# Reading an ion energy spread from one ion's work record

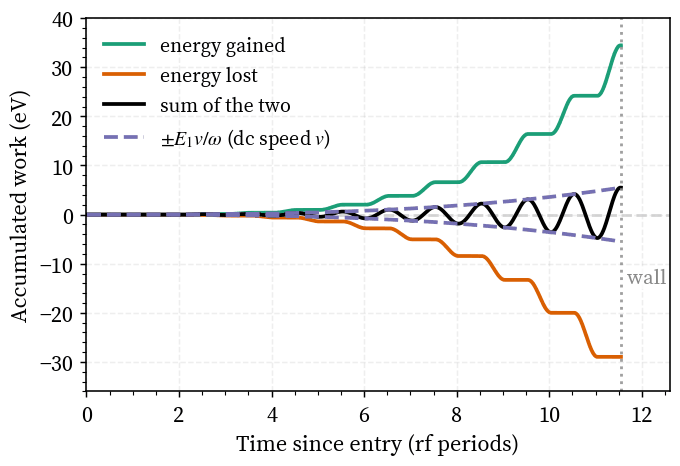

**Question:** This is a computed orbit for one ion (40 u, singly charged) crossing a collisionless rf sheath at 60 MHz. The mean voltage is 200 V and the rf amplitude 100 V. I need the spread of impact energies over all ions to stay below 8 eV. Can I decide that from a single orbit?

**Answer:** Yes. Take the curves one at a time.

**1. Teal: the gains.** Each riser is a half-period in which the rf field pushes the ion towards the wall. The risers grow because both the field amplitude $E_1$ and the ion speed $v$ increase on the way, and power is force times speed.

**2. Orange: the losses.** These steps fall while teal is flat. By the wall, each staircase has passed roughly 30 eV in size, but neither total is the number you want.

**3. Black: what survives.** Compare the final black value with the height of the last teal riser. It is about half. That's how an alternating sum with slowly growing terms behaves: split each step in two, and each half nearly cancels against a half of its neighbour. Only half of the last step has no partner. Eleven periods of history have almost dropped out.

**4. Dashed: the size of that half-step.** Over a half-period, $\cos\omega t$ integrates to $2/\omega$, where $\omega$ is the angular frequency. A full step is therefore about $2E_1v/\omega$, and half of it is $E_1v/\omega$. This is the dashed envelope, and it uses the speed in the steady field alone, so it's the same for every ion.

**5. Dotted: the cut.** The wall stops this ion with black at a crest. Ions that entered at other rf phases are stopped elsewhere in the cycle, some of them in a trough. Together they fill the range between the two dashed curves *at the wall*.

So measure the vertical gap between the dashed curves at the dotted line. That gap is your spread, and it exceeds 8 eV: 60 MHz fails.

**What frequency would pass?** With voltages and sheath width held fixed, the gap scales as $1/\omega$, so

$$f_{\min}\approx 60\ \text{MHz}\times\frac{\text{your gap}}{8\ \text{eV}}.$$

You should land a little above 80 MHz. If changing the frequency also changes your sheath width, redo the orbit with the new width.

The shortcut needs many rf periods per crossing, as here; with only a few, the steps grow too fast to cancel in this way. The model also starts the ion at rest, while real ions enter with some energy. For an entry energy of 2.5 eV, the computed spread hardly changes, so your decision stands.